Vannimenus-Budd sum rule for the jellium surface energy

Conventions. Hartree atomic units are used, so lengths are in bohr and energies in hartree. A rigid positive background has number density n₊(r), and the electrons have density n(r). The electrostatic potential energy of an electron is

φ(r) = ∫ [n(r′) − n₊(r′)]/|r − r′| d³r′, so that ∇²φ = −4π(n − n₊).

The total energy, with the self-energy of the background included, is

E[n, n₊] = G[n] + ½ ∬ [n(r) − n₊(r)][n(r′) − n₊(r′)]/|r − r′| d³r d³r′,

where G[n] holds the kinetic, exchange and correlation energies. The system is neutral: ∫n d³r = ∫n₊ d³r.

Problem 1. Response of the energy to the background

Let E[n₊] be the minimum of E[n, n₊] over neutral densities. Find its first-order change when n₊ changes by δn₊ and the system stays neutral. Assume that G is differentiable at the minimum and that the minimising density varies smoothly with n₊.

Solution. Varying both densities gives

δE = ∫ (δG/δn + φ) δn d³r − ∫ φ δn₊ d³r.

The minimising density obeys the Euler equation δG/δn + φ = μ, with μ a constant. The first integral is therefore μ∫δn d³r, and neutrality turns it into μ∫δn₊ d³r. Hence

δE = ∫ [μ − φ(r)] δn₊(r) d³r.

This is the Hellmann-Feynman theorem for the background: the first-order change of the electron density enters through μ alone. Adding a constant to φ adds the same constant to μ and leaves δE unchanged.

Problem 2. The sum rule

A jellium slab has background density n̄ for −L < z < 0 and zero elsewhere. Let g(n) = nε(n) be the energy per volume of the uniform neutral system, with ε the energy per electron. The surface energy σ is defined by

E/A = L g(n̄) + 2σ(n̄) for L → ∞,

where A is the area of one face. Find dσ/dn̄. Assume that the corrections to this expression and to its n̄-derivative vanish as L → ∞, and that mid-slab quantities reach their bulk values faster than 1/L.

Solution. Raise n̄ by δn̄ at fixed L. Problem 1 gives

d(E/A)/dn̄ = ∫ from −L to 0 of [μ − φ(z)] dz.

In the middle of the slab the density is n̄ and φ = φ_b, so the Euler equation reads μ = φ_b + g′(n̄). The definition of σ then gives

L g′(n̄) + 2 dσ/dn̄ = L g′(n̄) + ∫ from −L to 0 of [φ_b − φ(z)] dz.

The bulk terms cancel. The two equal surfaces contribute equally, and for the surface at z = 0

dσ/dn̄ = ∫ from −∞ to 0 of [φ_b − φ(z)] dz.

This is the Vannimenus-Budd sum rule. The integral covers the background side alone, because δn₊ vanishes outside. The derivation holds for the true G and also for a model G, provided that n minimises the energy under the stated assumptions.

Problem 3. Potential of the exponential profile

The Smith profile is n(z) = n̄ f(βz), with

f = 1 − ½e^(βz) for z < 0, and f = ½e^(−βz) for z > 0.

Find φ(z), the integral in the sum rule and the electrostatic energy per area.

Solution. The charge imbalance n − n₊ is −½n̄e^(βz) inside and +½n̄e^(−βz) outside, so the profile is neutral. Integrating φ″ = −4π(n − n₊), with φ′ → 0 on both sides and with φ and φ′ continuous at z = 0, gives

φ(z) − φ_b = (2πn̄/β²) e^(βz) for z < 0,
φ(z) − φ_b = (2πn̄/β²) [2 − e^(−βz)] for z > 0.

The integral in the sum rule is therefore

S = ∫ from −∞ to 0 of [φ_b − φ(z)] dz = −2πn̄/β³.

The electrostatic energy per area is

(1/8π) ∫ (φ′)² dz = (1/8π)(2πn̄/β)² · 2 · 1/(2β) = πn̄²/(2β³).

Problem 4. A functional for which the profile is the minimiser

Take G[n] = (a/2)∫n² d³r with a constant a > 0. Show that the Smith profile solves the Euler equation for one value of β, and verify the sum rule by computing σ directly.

Solution. The Euler equation is an + φ = μ. Inside, the terms in e^(βz) cancel if a/2 = 2π/β², which means β² = 4π/a. The remaining constant is φ_b + an̄. Outside, the same condition cancels the terms in e^(−βz) and leaves φ_b + 4πn̄/β² = φ_b + an̄. The constant μ is the same on both sides. Since G and the Coulomb energy are convex in n, this solution is the minimum.

The local part of σ is

(a/2) ∫ [n² − n₊²] dz = (2π/β²)(n̄²/β)(−1 + 1/8 + 1/8) = −3πn̄²/(2β³).

Adding the electrostatic part πn̄²/(2β³) gives σ = −πn̄²/β³. Here β depends on a and not on n̄, so

dσ/dn̄ = −2πn̄/β³ = S,

as the sum rule requires.

Problem 5. Surface energy of a trial profile

Now take the model functional

G[n] = ∫ [C_F n^(5/3) + |∇n|²/(72n) − C_x n^(4/3)] d³r,

with C_F = (3/10)(3π²)^(2/3) and C_x = (3/4)(3/π)^(1/3). Correlation is left out of this model. Find σ(n̄, β) for the Smith profile and the β that minimises it.

Solution. With x = β|z|, a local term n^p contributes n̄^p J_p/β, where

J_p = ∫ from 0 to ∞ of [(1 − ½e^(−x))^p − 1 + (½e^(−x))^p] dx.

Numerically, J_(5/3) = −0.5719 and J_(4/3) = −0.3388.

For the gradient term, the outside region gives ∫(n′)²/n dz = n̄β/2. Inside, the substitution t = ½e^(−x) gives

n̄β ∫ from 0 to ½ of t/(1 − t) dt = n̄β(ln 2 − ½).

The sum is n̄β ln 2. With γ = (ln 2)/72 and

P(n̄) = C_F J_(5/3) n̄^(5/3) − C_x J_(4/3) n̄^(4/3),

the surface energy is

σ(n̄, β) = P/β + πn̄²/(2β³) + γn̄β.

Setting ∂σ/∂β = 0 and multiplying by β⁴ gives

γn̄β⁴ − Pβ² − 3πn̄²/2 = 0.

The product of the two roots for β² is negative, so one root is positive:

β² = [P + √(P² + π(ln 2)n̄³/12)]/(2γn̄).

Since σ → +∞ both for β → 0 and for β → ∞, this stationary point is the minimum.

Problem 6. The sum rule for the Smith profile at r_s = 3.25

The profile of Problem 5 is optimised in β alone and need not solve the Euler equation. Find how this changes the sum rule, and evaluate every term at r_s = 3.25, where n̄ = 3/(4πr_s³).

Solution. Define μ = φ_b + g′(n̄) and the Euler residual

r(z) = δG/δn + φ(z) − μ.

For the minimising density r = 0. For the trial density, differentiate the slab energy at fixed β. The density changes by f δn̄, and neutrality makes the integral of f across the slab equal to L. Repeating the steps of Problem 2 with δG/δn + φ = μ + r gives, for each surface,

∂σ/∂n̄ = S + R, with R = ∫ r(z) f(βz) dz over all z.

At the optimal β, ∂σ/∂β = 0, so the total derivative of the optimised surface energy equals this partial derivative:

dσ/dn̄ = P′(n̄)/β + πn̄/β³ + γβ.

Optimising β enforces ∫ r (∂n/∂β) dz = 0. That is a different condition from R = 0, so the sum rule is not guaranteed for the trial energy.

How does the mismatch between the sum-rule integral S and the slope dσ/dn̄ depend on the density? Both are plotted against r_s for the model of Problem 5, with β optimised at each r_s, and the vertical gap between the curves is R. S lies below the slope throughout the plotted range and stays negative, while the slope changes from negative to positive as r_s grows.

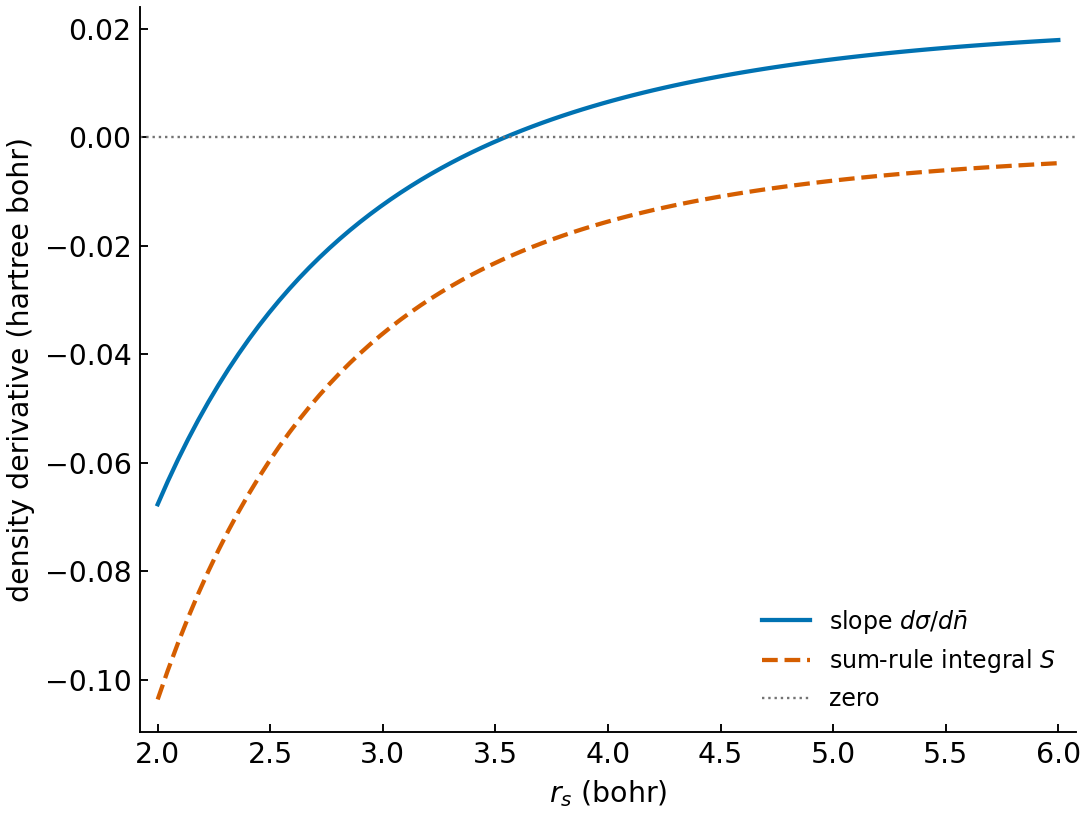

The values for the model at r_s = 3.25 are:

Background density: n̄ = 0.006954 bohr⁻³
Optimal decay constant: β = 1.150 bohr⁻¹
Surface energy: σ = 5.39 × 10⁻⁵ hartree/bohr², or 0.0840 J/m²
Sum-rule integral: S = −2πn̄/β³ = −0.02876 hartree·bohr
Residual term: R = 0.02286 hartree·bohr
Slope of the optimised energy: dσ/dn̄ = −0.005900 hartree·bohr

The last three values satisfy dσ/dn̄ = S + R. Both S and the slope are negative, but S is 4.87 times the slope. The potential of the optimised Smith profile therefore does not give the density derivative of its own surface energy until R is added. For a density that solves the Euler equation, R = 0 and the Vannimenus-Budd sum rule is recovered:

dσ/dn̄ = ∫ from −∞ to 0 of [φ_b − φ(z)] dz.